Sheet resistance and contact resistivity under a Ti/Al contact, from three front resistances

1. Readings and the question

I have three planar Ti/Al contacts on the two-dimensional electron gas of an AlGaN/GaN model structure. They share the width W = 100 µm and differ in length along the current: d, 2d and 4d, with d = 600 nm. The front resistance is the voltage between the electron sheet at the front edge and the metal, divided by the current. The readings, made for the exercise and rounded as data are, come to

  length d:    R1 = 9.05 Ω
  length 2d:   R2 = 5.60 Ω
  length 4d:   R4 = 4.51 Ω

Each reading has a relative standard error s = 0.5 %, rounding included, and the three errors are independent. I want two numbers that the contacts share: the sheet resistance Rs of the electron gas under the metal, and the specific contact resistivity ρc between sheet and metal.

2. The model

My premises are a steady current, a metal at one potential, a linear contact with uniform Rs and ρc, and a sheet so thin that its potential varies along x alone. The current fills the width W. It enters at x = 0, and none passes the far edge at x = d.

Let V(x) be the sheet potential measured from the metal, and I(x) the current still flowing in the sheet. Ohm's law along the sheet and the loss of current to the metal give

  dV/dx = −Rs I/W,   dI/dx = −W V/ρc.

I differentiate the first equation and insert the second:

  d²V/dx² = V/LT²,   LT = √(ρc/Rs).

LT is the transfer length. The condition I(d) = 0 means dV/dx = 0 at x = d, so

  V(x) = V(0) cosh((d − x)/LT)/cosh(d/LT).

The current at the front edge is I(0) = −(W/Rs) dV/dx at x = 0, which equals V(0) W tanh(d/LT)/(Rs LT). The front resistance V(0)/I(0) is therefore

  Rc = Z coth(d/LT),   Z = Rs LT/W = √(Rs ρc)/W.

As a check I add up the current that the metal collects, (W/ρc) ∫ V dx from 0 to d. The integral is V(0) LT tanh(d/LT), and since ρc/LT = Rs LT the same Rc follows.

For d ≪ LT, coth(d/LT) tends to LT/d and Rc tends to ρc/(W d). For d ≫ LT it tends to Z = Rs LT/W. The short limit contains ρc without Rs, and the long limit contains the product Rs ρc. Contacts that all lie in the same limit cannot separate the two parameters.

3. Inverting the first two readings

I write a = d/LT and t = tanh a. The model says R1 = Z/t and R2 = Z/tanh 2a. With tanh 2a = 2t/(1 + t²), the unknown Z drops out of the ratio:

  q = R2/R1 = (1 + t²)/2.

Hence

  t = √(2q − 1),   a = artanh t,   Z = R1 t = √(R1(2R2 − R1)).

Since t lies between 0 and 1, a solution requires R1/2 < R2 < R1. My readings satisfy this, with q = 0.619. The parameters follow from Z and a:

  Rs = W Z a/d,   ρc = W Z d/a.

The numbers are t = 0.487, a = 0.533 and Z = 4.41 Ω. They give

  LT = 1.13 µm,
  Rs = 392 Ω per square,
  ρc = 4.97 × 10⁻⁶ Ω cm².

This is a first estimate, because R4 has not been used yet.

4. How errors in R1 and R2 carry through

Let e1 and e2 be small relative changes of R1 and R2. Then δq = q(e2 − e1). From q = (1 + t²)/2 I get δq = t δt, and from t = tanh a I get δt = (1 − t²) δa. So

  δa/a = K(e2 − e1),   K = (1 + t²)/(2 a t (1 − t²)).

For the amplitude, Z = R1 t gives δZ/Z = e1 + δt/t, and δt/t = δq/t². Thus

  δZ/Z = e1 + M(e2 − e1),   M = (1 + t²)/(2t²).

Rs is proportional to Z a, and ρc to Z/a. I add the relative changes for the first and subtract them for the second. With A = M + K and B = K − M,

  δRs/Rs = A e2 − (A − 1) e1,
  δρc/ρc = (1 + B) e1 − B e2.

In each line the coefficients sum to 1. A scale error common to all readings therefore passes unchanged into Rs and ρc and cancels in LT. A relative error in W does the same, since both parameters are proportional to W and a does not contain it.

My readings give A = 5.73 and B = 0.521. Independent errors add in squares, so the relative standard errors are

  for Rs:   s √(A² + (A − 1)²) = 3.7 %,
  for ρc:   s √(B² + (1 + B)²) = 0.80 %.

The same two readings fix ρc more closely than Rs. The short-contact limit shows why. As a → 0 the product a²A tends to 1, so A grows as 1/a²: both contacts then approach ρc divided by their areas, and Rs disappears from the readings.

5. The third reading as a test

Doubling the length once more needs no new parameter. The identity coth 2y = (coth y + 1/coth y)/2 turns into a rule for resistances:

  R(2d) = (R(d) + Z²/R(d))/2.

I apply it to the contact of length 2d and insert Z² = R1(2R2 − R1). The first two readings then predict the third:

  f = (R2² + 2R1R2 − R1²)/(2R2) = 4.54 Ω.

The discrepancy is r = R4 − f = −0.027 Ω. To judge it I need its own standard error. If the readings change by relative amounts e1, e2 and e4, then r changes by g1e1 + g2e2 + g4e4, where differentiation gives

  g1 = R1(R1 − R2)/R2,
  g2 = −(R1² + R2²)/(2R2),
  g4 = R4.

With G = g1² + g2² + g4², the standard error of r is s√G = 0.062 Ω. The discrepancy is smaller than that, so the three readings agree with one pair of parameters.

6. Using all three readings

Instead of discarding R4 after the test, I look for the smallest set of relative corrections that makes the readings fit the model. I minimise e1² + e2² + e4² under the linearised condition

  r + g1e1 + g2e2 + g4e4 = 0.

Equal weights are right here because the three relative errors have the same s. The shortest vector that meets a linear condition is parallel to g, so

  ei = −gi r/G,   i = 1, 2, 4.

I put these corrections into the formulas of section 4. For a parameter whose relative change is k1e1 + k2e2, define the product k·g = k1g1 + k2g2. The parameter is then multiplied by

  1 − (k·g) r/G.

For Rs, k1 = −(A − 1) and k2 = A. For ρc, k1 = 1 + B and k2 = −B.

The new errors follow from the same geometry. An error vector e in the readings shifts the first estimate by k·e and shifts r by g·e. After the correction the relative error is

  k·e − (k·g)(g·e)/G.

This is the product of e with the part of k that is perpendicular to g. The squared length of that part is k² − (k·g)²/G, by Pythagoras, so the relative standard error is

  s √(k² − (k·g)²/G).

The third contact can therefore not enlarge the error of either parameter within this linear treatment. The results are

  Rs = 386 Ω per square, relative standard error 1.5 %,
  ρc = 4.98 × 10⁻⁶ Ω cm², relative standard error 0.58 %.

The transfer length is √(ρc/Rs) = 1.14 µm. The errors of Rs and ρc are correlated, so I do not combine the two percentages. I use the coefficients of LT itself, k1 = K and k2 = −K, and get a relative standard error of 0.99 %.

Going forward again from these parameters, Z coth(d/LT) and its counterparts for 2d and 4d return

  9.06 Ω,   5.59 Ω,   4.51 Ω.

Each lies within one standard error of its reading. I also ran the least-squares fit without linearising. It gives Rs = 386 Ω per square and ρc = 4.98 × 10⁻⁶ Ω cm², so the linear correction suffices for these data.

The plot below shows the front resistance against contact length ℓ, for W = 100 µm and the linearly corrected values Rs = 386 Ω per square and ρc = 4.98 × 10⁻⁶ Ω cm², together with the three readings and the two limits of section 2. The limits cross at ℓ = LT = 1.14 µm, and the model curve bends from one to the other around this length. The shortest contact lies below the crossing and the longest above it, which is why the readings can separate Rs from ρc.

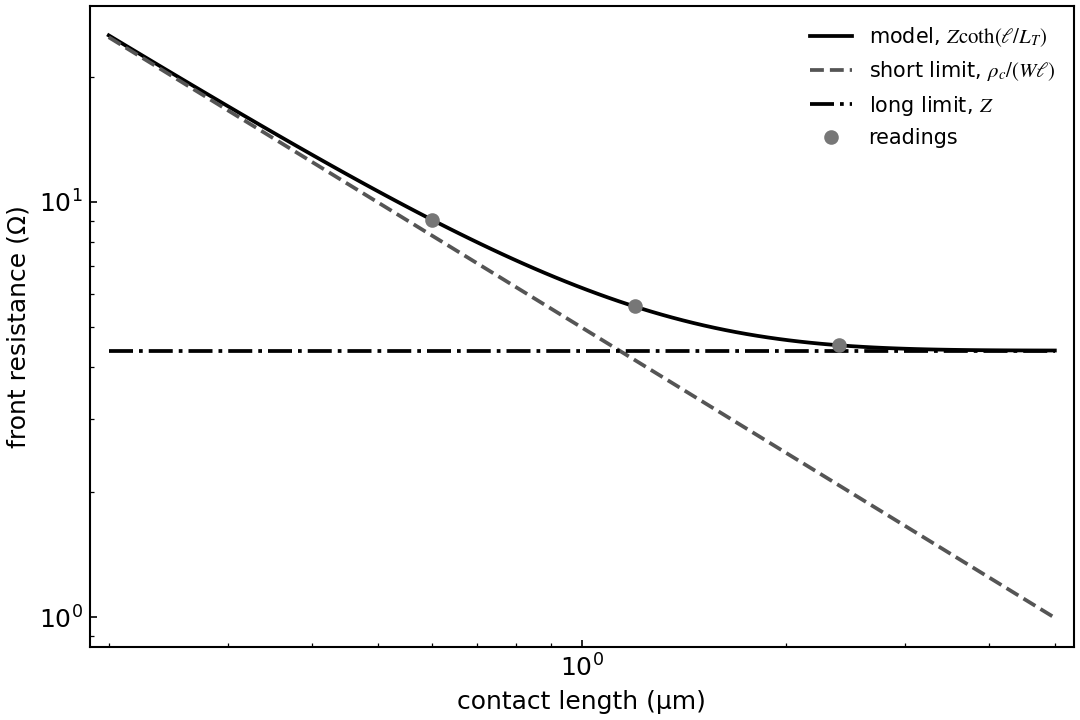

7. An error that the three contacts share

So far the lengths have been taken as exact. Suppose that every contact is longer than its nominal length by the same edge shift η. I assume η = 20 nm to see what it does.

Since d(ln coth y)/dy = −2/sinh 2y, the extra length lowers the resistance of the contact of length nd. To first order in η, the reading at the nominal length would have been higher by the relative amount

  en = (2aη/d)/sinh(2na),   n = 1, 2, 4.

These amounts are not equal: the shortest contact needs the largest correction. I can treat them as changes of the readings and send them through section 6. With the assumed η,

  Rs changes by −4.2 %,
  ρc changes by 3.1 %.

Both changes exceed the corresponding standard errors from the readings. The signs are opposite: longer contacts mean a lower Rs and a higher ρc.

Would the test of section 5 have exposed such a shift? It adds g1e1 + g2e2 + g4e4 = 0.073 Ω to r. The corrected discrepancy is 0.046 Ω, still smaller than the standard error of r. The three readings thus pass the test with the assumed shift and without it. I must measure the lengths separately before the standard errors of section 6 can stand for the whole uncertainty.

8. The next pair of contacts

If I could make one more pair, of lengths d and 2d, which d would serve Rs best? With equal relative errors s, the error of Rs from a pair grows with A, because A exceeds 1. In terms of a,

  A = cosh 2a/(cosh 2a − 1) + cosh 2a/(2a tanh a).

A diverges as a → 0, where Rs drops out, and also as a → ∞, where the two resistances become equal. The best length lies between. Numerical minimisation gives a = 1.00, so the shorter contact should have

  d = 1.14 µm

with the transfer length found above. There A = 3.83, and the pair yields Rs with a relative standard error of 2.4 %. That improves on the pair in section 3, but it remains larger than the error from all three present contacts together.

9. What I take from the data

Under the premises of section 2 and with the nominal lengths, the result is

  Rs = 386 ± 6 Ω per square,
  ρc = 4.98 × 10⁻⁶ Ω cm² ± 0.58 %,
  LT = 1.14 ± 0.01 µm.

The ± terms are single standard errors from the resistance readings. An edge shift enters separately, through section 7. The value of Rs belongs to the sheet under the metal, since no property of the sheet outside the contact entered the inversion.